# Two solvers, one answer

An electron on a long one-dimensional grid is driven at one site, with energy $E$ and broadening $\eta$. Its response $y$ obeys $[(E-H)^2+\eta^2]\,y=b$, where $H$ is the real Hamiltonian matrix and $b$ the source. Conjugate gradients solve this squared equation directly. The unsquared route solves $(E+i\eta-H)\,x=b$ using real Lanczos vectors, then takes $y=-\operatorname{Im}x/\eta$. Curves are estimates for this point source.

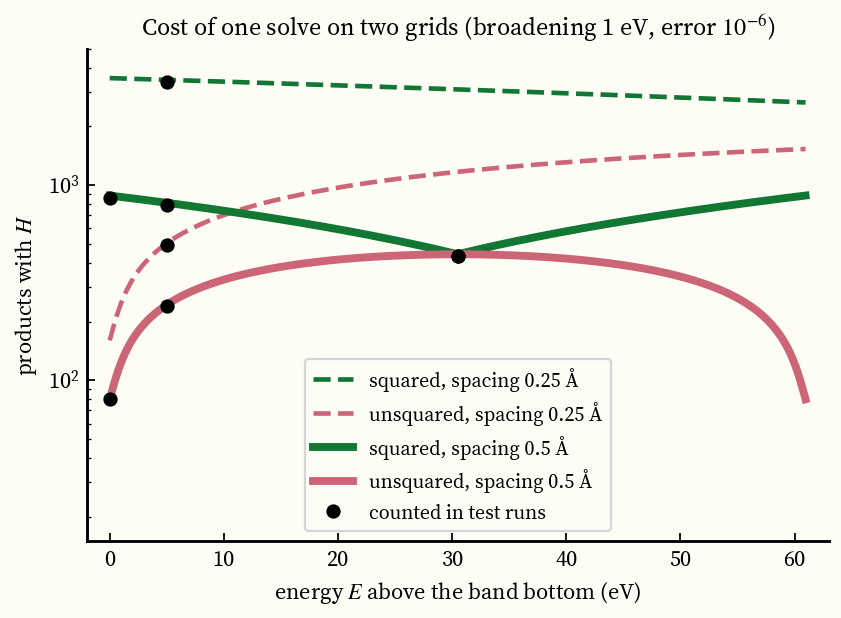

## Along the thick curves

**Where green meets salmon.** Squaring keeps a level's distance from $E$ but forgets its side. At this energy the band extends equally far both ways, so forgetting costs nothing.

**The arms of the green V.** The squared cost is about $(M/\eta)\ln(2/\varepsilon)$, where $M$ is the distance from $E$ to the farther band edge and $\varepsilon$ the allowed error. Here that means 14.5 products per eV of $M$. Multiply by the 61 eV band width and check the result at either tip.

**The left ends.** Read the ratio of the two black dots at $E=0$. The squared solver pays for a mirror-image band below zero, where there are no levels. Halving $\eta$ here would double its cost, but raise the unsquared cost only by about $\sqrt2$.

## Changing the grid

**The four dots at 5 eV.** Go from solid to dashed within each colour and compare the two factors. Halving the spacing makes the band four times wider, and green follows $M$. Salmon follows the wave: each product carries information one site outward, and the wave fades over nearly the same length in Å, now divided into twice as many sites.

**Where dashed salmon crosses solid green.** To the left, the unsquared solver needs fewer products on the fine grid than the squared one on the coarse grid. For equal chain length, though, each fine-grid product handles twice as many points. At 5 eV, use the dots to decide which solve does less work in total.